# Three energies, one exact answer

Constrained-path Monte Carlo represents a quantum state by a population of walkers, removing each one whose overlap with a trial state $T$ reaches zero. Here the method is solved without statistical noise for a model atom with two orbitals and two electrons. $E_T$ is the energy of the trial and $E_{\rm var}$ that of the walkers' state $\Psi_c$. The method usually reports $E_{\rm mix}=\langle T|H|\Psi_c\rangle/\langle T|\Psi_c\rangle$.

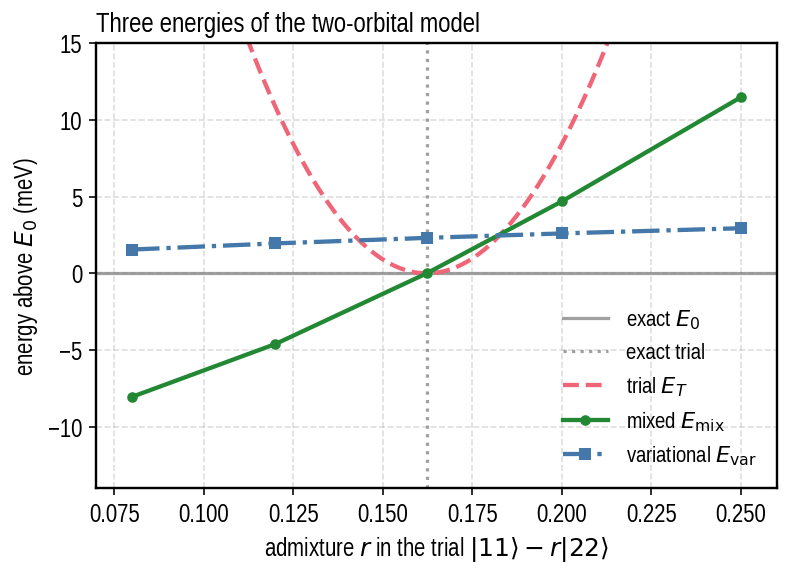

**1. Would choosing the lowest reported energy find the best trial?**

No. The green points are lowest at the left end, far from the dotted line. Among the three energies, only the red curve has its minimum at the exact trial.

**2. Green falls below the exact energy. Is the variational principle broken?**

No. The principle protects expectation values, with the same state on both sides of $H$. Red and blue are of that kind and never go below zero. Green has two different states.

**3. On the dotted line green is exact. Are the walkers exact too?**

No: blue is still about 2.3 meV too high. Green is zero because $H$ acting on an exact $T$ gives $E_0$, whatever $\Psi_c$ is. By symmetry, only one excited state can mix in, 6.32 eV higher, so its weight in $\Psi_c$ is $0.0023/6.32\approx0.04\%$.

**4. Near $r=0.18$ all three curves meet. Coincidence?**

No. Let the trial contain the excited state with small relative amplitude $x$, and the walkers' state with $y$. With the gap $\omega=6.32$ eV, the errors are approximately

$$\text{red}=\omega x^2,\quad \text{blue}=\omega y^2,\quad \text{green}=\omega xy.$$

So green² = red × blue. At $r=0.20$, $\sqrt{8.4\times2.6}\approx4.7$ meV, as drawn. Where red equals blue, green must have the same size.

Red and blue also cross near $r=0.143$, but there green is at about $-2$ meV: $x$ has changed sign at the dotted line and $y$ has not.